\section*{Generalised Mulliken--Hush coupling: a wrong attempt and its repair}

\textbf{The first calculation on this page is wrong.} It puts the ring separation times the elementary charge where the generalised Mulliken--Hush (GMH) formula needs the difference between the dipole moments of the two adiabatic states. In the model of the symmetric benzene dimer cation defined below, this slip makes the electronic coupling 29.3\% too small and gives two equivalent rings site energies that differ by 0.707~eV.

\subsection*{Model and conventions}

Two benzene rings lie face to face in the planes $z=+R/2$ (ring A) and $z=-R/2$ (ring B) and share one positive charge, the hole. The nuclei are clamped, and $z$ is the transfer axis. The model keeps one hole state per ring, $|A\rangle$ and $|B\rangle$, taken real and orthonormal. We write $e>0$ for the elementary charge and $\mu$ for the $z$ component of the total dipole operator, nuclei included, measured from the midpoint. In the basis $(|A\rangle,|B\rangle)$ the model is
\begin{equation}\label{eq:model}
H=\begin{pmatrix}-\delta/2 & V\\ V & \delta/2\end{pmatrix},\qquad
\mu=\frac{D}{2}\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad D=\kappa eR .
\end{equation}
The relative sign of the two states is chosen so that the coupling $V$ is positive. The bias $\delta$ is the site energy of B minus that of A, and it is zero for equivalent rings. The length $\kappa R$, with $\kappa>0$, is the distance between the centres of charge of the two hole states, so $\kappa=1$ puts these centres in the ring planes.

We assume $R=3.5$~\AA, $V=0.5$~eV and, unless another value is stated, $\kappa=1$. These are round model parameters, and every number on this page belongs to the model and makes no claim about the real ion. Dipoles are quoted in units of $e$\,\AA.

The adiabatic states are the eigenstates of $H$, with energies $E_1<E_2$:
\begin{equation}\label{eq:states}
|1\rangle=\cos\theta\,|A\rangle-\sin\theta\,|B\rangle,\qquad
|2\rangle=\sin\theta\,|A\rangle+\cos\theta\,|B\rangle .
\end{equation}
The condition $\langle1|H|2\rangle=V\cos2\theta-(\delta/2)\sin2\theta=0$, with $0<\theta<\pi/2$, fixes the angle and the gap $\Delta E=E_2-E_1$:
\begin{equation}\label{eq:theta}
\cos2\theta=\frac{\delta}{\Delta E},\qquad
\sin2\theta=\frac{2|V|}{\Delta E},\qquad
\Delta E=\sqrt{\delta^2+4|V|^2}.
\end{equation}
With $\mu_{ij}=\langle i|\mu|j\rangle$, the transition dipole is
\begin{equation}\label{eq:mu12}
\mu_{12}=\frac{D}{2}\sin2\theta=\frac{DV}{\Delta E},
\end{equation}
and the adiabatic dipole difference is defined as $\Delta\mu=\mu_{11}-\mu_{22}$.

The task is to start from the adiabatic quantities and recover the coupling and the bias. We look for diabatic states of the form
\begin{equation}\label{eq:rot}
|a\rangle=\cos t\,|1\rangle+\sin t\,|2\rangle,\qquad
|b\rangle=-\sin t\,|1\rangle+\cos t\,|2\rangle .
\end{equation}
Capital letters label the states that define the model, and small letters label the states that a diabatisation returns. A correct calculation has to give back the $V$ and $\delta$ of Eq.~\eqref{eq:model}.

\subsection*{The wrong attempt}

\textbf{Do not reuse the results of this section.} Quantities affected by the slip carry the label w.

\textbf{Step 1.} Take the symmetric dimer, $\delta=0$. Equations~\eqref{eq:theta} and \eqref{eq:mu12} give the gap $\Delta E=1$~eV and the transition dipole $\mu_{12}=eR/2=1.75$~$e$\,\AA.

\textbf{Step 2.} Write down the GMH relations, which are derived further down this page. With $\Delta\mu_{ab}=\mu_{aa}-\mu_{bb}$ they read
\begin{equation}\label{eq:gmh}
\tan2t=\frac{2\mu_{12}}{\Delta\mu},\qquad
\Delta\mu_{ab}=\sqrt{\Delta\mu^2+4\mu_{12}^2},\qquad
|H_{ab}|=\frac{|\mu_{12}|\,\Delta E}{\Delta\mu_{ab}} .
\end{equation}

\textbf{Step 3.} Argue, falsely, that the excitation from state 1 to state 2 carries the hole from ring A to ring B, so that the diagonal dipoles need not be calculated:
\begin{equation}\label{eq:slip}
\Delta\mu_{\mathrm w}=eR=3.50~e\,\mbox{\AA}\qquad\mbox{(wrong)}.
\end{equation}

\textbf{Step 4.} Insert this value in Eq.~\eqref{eq:gmh}. Since $2\mu_{12}=eR$, the tangent equals 1, and
\begin{equation}\label{eq:wrongangle}
t_{\mathrm w}=\frac{\pi}{8},\qquad
D_{\mathrm w}=\sqrt{e^2R^2+4\mu_{12}^2}=\sqrt2\,eR\qquad\mbox{(wrong)},
\end{equation}
where $D_{\mathrm w}$ stands for the diabatic dipole difference of the attempt.

\textbf{Step 5.} The coupling follows as
\begin{equation}\label{eq:wrongV}
V_{\mathrm w}=\frac{|\mu_{12}|\,\Delta E}{D_{\mathrm w}}
=\frac{\Delta E}{2\sqrt2}=0.354~\mathrm{eV}\qquad\mbox{(wrong)}.
\end{equation}

\subsection*{The symptom}

\textbf{Equivalent rings have come out with different energies.} The states of Eq.~\eqref{eq:rot} have $H_{aa}=E_1\cos^2t+E_2\sin^2t$ and $H_{bb}=E_1\sin^2t+E_2\cos^2t$. At the angle of the attempt their difference is
\begin{equation}\label{eq:wrongbias}
\delta_{\mathrm w}=\Delta E\cos2t_{\mathrm w}=\frac{\Delta E}{\sqrt2}=0.707~\mathrm{eV},
\end{equation}
which is twice the coupling that the attempt reports.

Symmetry forbids this, and you can see it without knowing $V$. Let $P$ be the operator that exchanges $|A\rangle$ and $|B\rangle$. At $\delta=0$ it satisfies $PHP=H$ and $P\mu P=-\mu$. The GMH states are by definition the eigenstates of $\mu$ in the two-state space. If $|a\rangle$ has the eigenvalue $D/2$, then $P|a\rangle$ has the eigenvalue $-D/2$ and equals $|b\rangle$ up to a sign. It follows that $H_{aa}=H_{bb}$. A symmetric two-by-two matrix with equal diagonal elements has the gap $2|H_{ab}|$, so the coupling of a symmetric dimer must be $\Delta E/2$. Equation~\eqref{eq:wrongV} falls short of this by the factor $1/\sqrt2$.

\textbf{The hole travels too far.} The dipole of any normalised state in the two-state space lies between the eigenvalues $\pm D/2$ of $\mu$. No two states can therefore differ in dipole by more than $D$. Equation~\eqref{eq:wrongangle} nevertheless places the two centres of charge 4.95~\AA{} apart, in a model that allows at most 3.50~\AA.

\textbf{Three checks pass in spite of the slip.} First, the wrong diabatic Hamiltonian has the right gap, because $\delta_{\mathrm w}^2+4|V_{\mathrm w}|^2=\Delta E^2$. A rotation through any angle preserves the eigenvalues, so rediagonalising says nothing about the angle. Second, the wrong parameters reproduce the transition dipole through Eq.~\eqref{eq:mu12}, because $D_{\mathrm w}V_{\mathrm w}/\Delta E=\mu_{12}$: the excess in the dipole difference cancels the deficit in the coupling. Third, if $V$ varies with $R$ while $\delta=0$ and $\kappa=1$, the ratio $V_{\mathrm w}/V$ is $1/\sqrt2$ at every distance. A plot of the logarithm of the coupling against $R$ then has the right slope.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip} in Step 3. The statement that the hole moves from one ring to the other describes the pair $|A\rangle$, $|B\rangle$. The quantity $\Delta\mu$ belongs to the pair $|1\rangle$, $|2\rangle$, and by Eq.~\eqref{eq:states} each of these has weight on both rings. State 1 has the weight $\cos^2\theta$ on A and $\sin^2\theta$ on B, and state 2 has the reverse. Hence
\begin{equation}\label{eq:dmu}
\mu_{11}=-\mu_{22}=\frac{D}{2}\cos2\theta,\qquad
\Delta\mu=D\cos2\theta=\frac{D\,\delta}{\Delta E}.
\end{equation}
In the symmetric dimer $\theta=\pi/4$, and both adiabatic states put half of the hole on each ring. The excitation then leaves the centre of charge at the midpoint, and $\Delta\mu=0$ at any ring separation. Step 3 has used $eR$ for a quantity that is zero.

Equations~\eqref{eq:mu12} and \eqref{eq:dmu} combine to
\begin{equation}\label{eq:circle}
\Delta\mu^2+4\mu_{12}^2=D^2 .
\end{equation}
The fixed amount $D^2$ is thus shared between a diagonal part and an off-diagonal part, in proportions set by the mixing angle. At $\delta=0$ the off-diagonal part holds all of it. The attempt adds $e^2R^2$ to a term $4\mu_{12}^2$ that already equals $e^2R^2$, and so it counts the transfer distance twice. This is the origin of the $\sqrt2$ in Eq.~\eqref{eq:wrongangle}. For $\kappa=1$, Eq.~\eqref{eq:dmu} approaches $eR$ in the limit $\delta/V\to\infty$, where the adiabatic states become the localised ones.

\subsection*{The mended derivation}

The derivation needs no ring separation, and it rests on three premises. The space is spanned by two real, orthonormal eigenstates of the electronic Hamiltonian at fixed nuclei, with $\Delta E>0$. The diabatic states are the orthogonal combinations, Eq.~\eqref{eq:rot}, for which the dipole component along the transfer axis has no off-diagonal element. Finally, $\Delta\mu$ and $\mu_{12}$ are not both zero, since otherwise $\mu$ would be a multiple of the unit matrix and would select no angle.

Transforming the dipole matrix with Eq.~\eqref{eq:rot} gives
\begin{equation}\label{eq:muab}
\mu_{ab}=\mu_{12}\cos2t-\frac{\Delta\mu}{2}\sin2t ,
\end{equation}
\begin{equation}\label{eq:mudiff}
\mu_{aa}-\mu_{bb}=\Delta\mu\cos2t+2\mu_{12}\sin2t .
\end{equation}
Setting $\mu_{ab}=0$ yields $\tan2t=2\mu_{12}/\Delta\mu$. This fixes $t$ up to multiples of $\pi/2$, which exchange the labels $a$ and $b$ or change the signs of the states. We give the label $a$ to the state with the larger dipole, which selects
\begin{equation}\label{eq:branch}
\cos2t=\frac{\Delta\mu}{\sqrt{\Delta\mu^2+4\mu_{12}^2}},\qquad
\sin2t=\frac{2\mu_{12}}{\sqrt{\Delta\mu^2+4\mu_{12}^2}} .
\end{equation}
These two expressions stay finite at $\Delta\mu=0$, where the tangent diverges. Inserting them in Eq.~\eqref{eq:mudiff} gives the diabatic dipole difference,
\begin{equation}\label{eq:Dab}
\Delta\mu_{ab}=\sqrt{\Delta\mu^2+4\mu_{12}^2}.
\end{equation}

The Hamiltonian is diagonal in the adiabatic basis, so the same rotation gives
\begin{equation}\label{eq:Hrot}
H_{ab}=\frac{\Delta E}{2}\sin2t,\qquad H_{bb}-H_{aa}=\Delta E\cos2t .
\end{equation}
With Eq.~\eqref{eq:branch} we obtain the GMH coupling and the bias that goes with it:
\begin{equation}\label{eq:result}
\boxed{\;|H_{ab}|=\frac{|\mu_{12}|\,\Delta E}{\sqrt{\Delta\mu^2+4\mu_{12}^2}}\;},\qquad
H_{bb}-H_{aa}=\frac{\Delta\mu\,\Delta E}{\sqrt{\Delta\mu^2+4\mu_{12}^2}} .
\end{equation}
The denominator is at least $2|\mu_{12}|$, so $|H_{ab}|\le\Delta E/2$. As $\Delta\mu\to0$ at fixed nonzero $\mu_{12}$, the coupling tends to $\Delta E/2$ and the bias tends to zero, as the symmetry argument requires.

Two conventions drop out of the result. Reversing the sign of one adiabatic state reverses $\mu_{12}$ and $H_{ab}$ but leaves $|H_{ab}|$ unchanged. Moving the origin by $z_0$ along the axis changes the dipole operator of the cation by $-ez_0$ times the unit matrix. This shifts $\mu_{11}$ and $\mu_{22}$ equally and leaves $\Delta\mu$ and $\mu_{12}$ unchanged, provided that you use the same origin for both states.

\textbf{Back to the dimer.} Equations~\eqref{eq:circle} and \eqref{eq:Dab} give $\Delta\mu_{ab}=D$, and Eq.~\eqref{eq:branch} then gives $t=\theta$. The diabatic states are $|A\rangle$ and $|B\rangle$, and Eq.~\eqref{eq:result} returns $V$ and $\delta$ for every bias and every $\kappa$. For the symmetric dimer the mended numbers are $t=\pi/4$, $\Delta\mu_{ab}=3.50$~$e$\,\AA{} and $|H_{ab}|=0.500$~eV.

For an assumed bias of 1~eV the adiabatic data are $\Delta E=1.41$~eV, $\Delta\mu=2.47$~$e$\,\AA{} and $\mu_{12}=1.24$~$e$\,\AA. Equation~\eqref{eq:result} turns them into a coupling of 0.500~eV and a bias of 1~eV, which are the values put in.

\textbf{A check that needs no symmetry.} Rotate the actual dipole matrix through the angle you have found and inspect its off-diagonal element. For the angle of the attempt, $\tan2t_{\mathrm w}=2\mu_{12}/(eR)$, Eq.~\eqref{eq:muab} gives
\begin{equation}\label{eq:residual}
\mu_{ab}^{\mathrm w}=\frac{\mu_{12}\,(eR-\Delta\mu)}{\sqrt{e^2R^2+4\mu_{12}^2}} .
\end{equation}
For nonzero $\mu_{12}$ this element is nonzero whenever $eR$ differs from $\Delta\mu$, so the check exposes the slip in a biased dimer too. In the symmetric model it is 1.24~$e$\,\AA, where the definition of the diabatic states demands zero.

\subsection*{The size of the error}

\textbf{The coupling.} Define the mixing parameter $s=\sin2\theta=2|V|/\Delta E$, which equals 1 in the symmetric dimer and tends to zero at large bias. Then $2\mu_{12}=\kappa eRs$. The wrong and the mended couplings have the same numerator, so their ratio is the inverse ratio of their denominators:
\begin{equation}\label{eq:ratio}
\frac{V_{\mathrm w}}{V}=\frac{D}{\sqrt{e^2R^2+4\mu_{12}^2}}
=\frac{\kappa}{\sqrt{1+\kappa^2s^2}} .
\end{equation}
For $\kappa\le1$ the ratio is below 1 at every bias. It decreases as $s$ grows, so the relative deficit $\eta=1-V_{\mathrm w}/V$ is largest in the symmetric dimer. There, for $\kappa=1$, it is $\eta=1-1/\sqrt2$, or 29.3\%, independent of the assumed $R$ and $V$. With our parameters the coupling is too low by 0.146~eV. Its square, and any quantity proportional to that square, is halved.

The table follows the error from zero bias through the assumed biases 0.25, 0.5, 1 and 2~eV. The columns up to the first deficit are for $\kappa=1$. The last column is for an assumed $\kappa=0.9$, in which the centres of charge lie inside the gap between the rings. The mended coupling is 0.5~eV in every row.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\delta$ & $\Delta E$ & $\Delta\mu$ & $\mu_{12}$ & $V_{\mathrm w}$ & $\eta$ (\%) & $\eta$ (\%)\\
(eV) & (eV) & ($e$\,\AA) & ($e$\,\AA) & (eV) & $\kappa=1$ & $\kappa=0.9$\\
\hline
0 & 1 & 0 & 1.75 & 0.354 & 29.3 & 33.1\\
0.25 & 1.03 & 0.849 & 1.70 & 0.359 & 28.2 & 32.2\\
0.5 & 1.12 & 1.57 & 1.57 & 0.373 & 25.5 & 29.9\\
1 & 1.41 & 2.47 & 1.24 & 0.408 & 18.4 & 24.1\\
2 & 2.24 & 3.13 & 0.783 & 0.456 & 8.7 & 16.5\\
\hline
\end{tabular}
\end{center}

For $\kappa=1$, solving Eq.~\eqref{eq:ratio} with $s^2=4|V|^2/(\delta^2+4|V|^2)$ gives the bias at which the deficit has a chosen value $0<\eta<1-1/\sqrt2$:
\begin{equation}\label{eq:threshold}
\frac{|\delta|}{V}=2\sqrt{\frac{2(1-\eta)^2-1}{1-(1-\eta)^2}} .
\end{equation}
The deficit falls below 5\% once the bias exceeds 5.75 times the coupling, or 2.87~eV in the model. A test on a strongly biased pair can therefore pass at this tolerance while the same procedure fails for the symmetric dimer.

The bias $\delta$ is varied continuously in the figure, which shows the deficit $\eta$ from Eq.~\eqref{eq:ratio} at fixed $V=0.5$~eV for $\kappa=1$ and $\kappa=0.9$. Both curves are highest in the symmetric dimer, at 29.3\% and 33.1\% respectively. The curve for $\kappa=1$ crosses the 5\% line at 2.87~eV and tends to zero, whereas the curve for $\kappa=0.9$ levels off towards $1-\kappa$, or 10\%, and meets the tolerance at no bias.

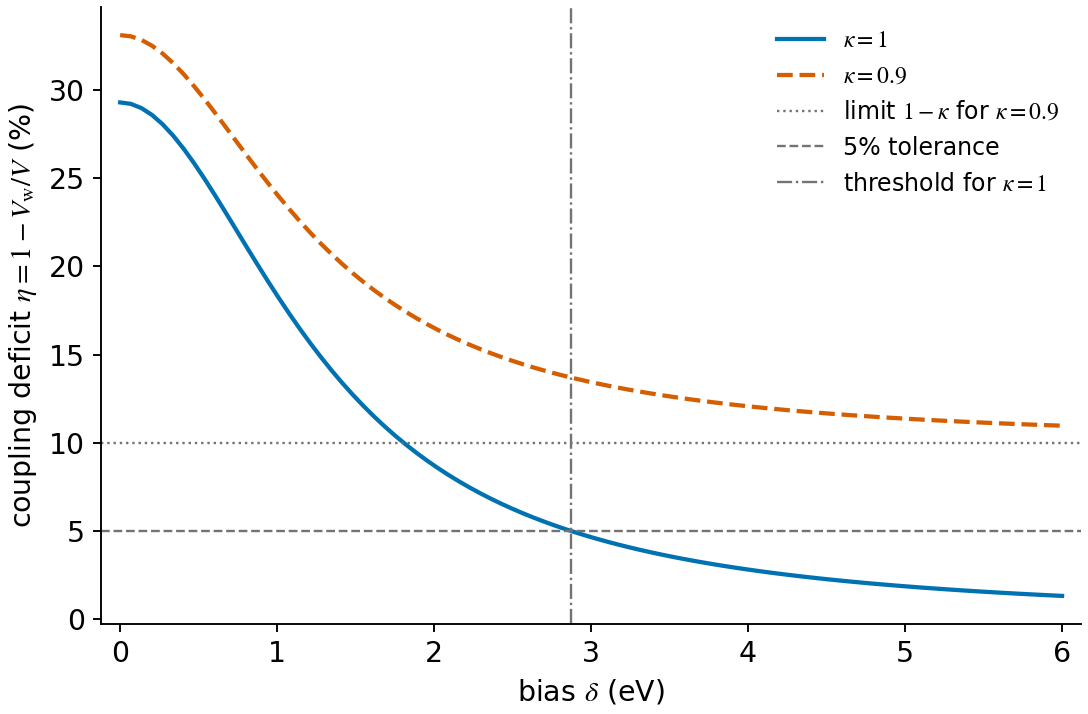

\textbf{Where the distance may enter.} If you add the premise that the \emph{diabatic} dipole difference equals $eR$, then $eR$ replaces the whole square root in Eq.~\eqref{eq:result}. This gives the Mulliken--Hush form
\begin{equation}\label{eq:mh}
V_{\mathrm{MH}}=\frac{|\mu_{12}|\,\Delta E}{eR}=\kappa V ,
\end{equation}
where the second equality holds in our model. Equation~\eqref{eq:ratio} thus splits into two factors. The factor $\kappa$ comes from identifying the transfer distance with the ring separation, and it survives at large bias. The factor $(1+\kappa^2s^2)^{-1/2}$ comes from the double counting, and it tends to 1 at large bias. For the symmetric dimer with $\kappa=0.9$, Eq.~\eqref{eq:mh} gives 0.450~eV and the slip gives 0.334~eV, against the model's 0.5~eV.

\textbf{The states.} Substituting Eq.~\eqref{eq:states} in Eq.~\eqref{eq:rot} shows what the attempt has constructed. With $\varphi=t_{\mathrm w}-\theta$,
\begin{equation}\label{eq:wrongstates}
|a_{\mathrm w}\rangle=\cos\varphi\,|A\rangle+\sin\varphi\,|B\rangle,\qquad
|b_{\mathrm w}\rangle=-\sin\varphi\,|A\rangle+\cos\varphi\,|B\rangle .
\end{equation}
In the symmetric dimer with $\kappa=1$ we have $\varphi=-\pi/8$. Each supposedly localised state keeps the fraction $\sin^2(\pi/8)$ of the hole, or 14.6\%, on the other ring.

\textbf{The derivative coupling.} Let a nuclear coordinate $Q$ change the bias as $\delta=gQ$ with constant $g$, and assume that $|A\rangle$, $|B\rangle$, $V$, $R$ and $\kappa$ do not depend on $Q$. Equations~\eqref{eq:states} and \eqref{eq:theta} give the non-adiabatic coupling
\begin{equation}\label{eq:nac}
\langle1|\partial_Q2\rangle=\frac{d\theta}{dQ}=-\frac{g|V|}{g^2Q^2+4|V|^2},
\end{equation}
whose magnitude peaks at $Q=0$. The mended states are $|A\rangle$ and $|B\rangle$, so under these premises their derivative coupling vanishes at every $Q$. The states of Eq.~\eqref{eq:wrongstates} instead have
\begin{equation}\label{eq:nacw}
\langle a_{\mathrm w}|\partial_Qb_{\mathrm w}\rangle=\frac{d\theta}{dQ}-\frac{dt_{\mathrm w}}{dQ}.
\end{equation}
If Eq.~\eqref{eq:slip} is used for both signs of $Q$, then $\tan2t_{\mathrm w}=2\kappa V/\Delta E$ is even in $Q$, and $dt_{\mathrm w}/dQ$ vanishes at $Q=0$. The remaining coupling there is $-g/(4|V|)$, the full adiabatic value. At the symmetric geometry the wrong rotation removes none of the non-adiabatic coupling.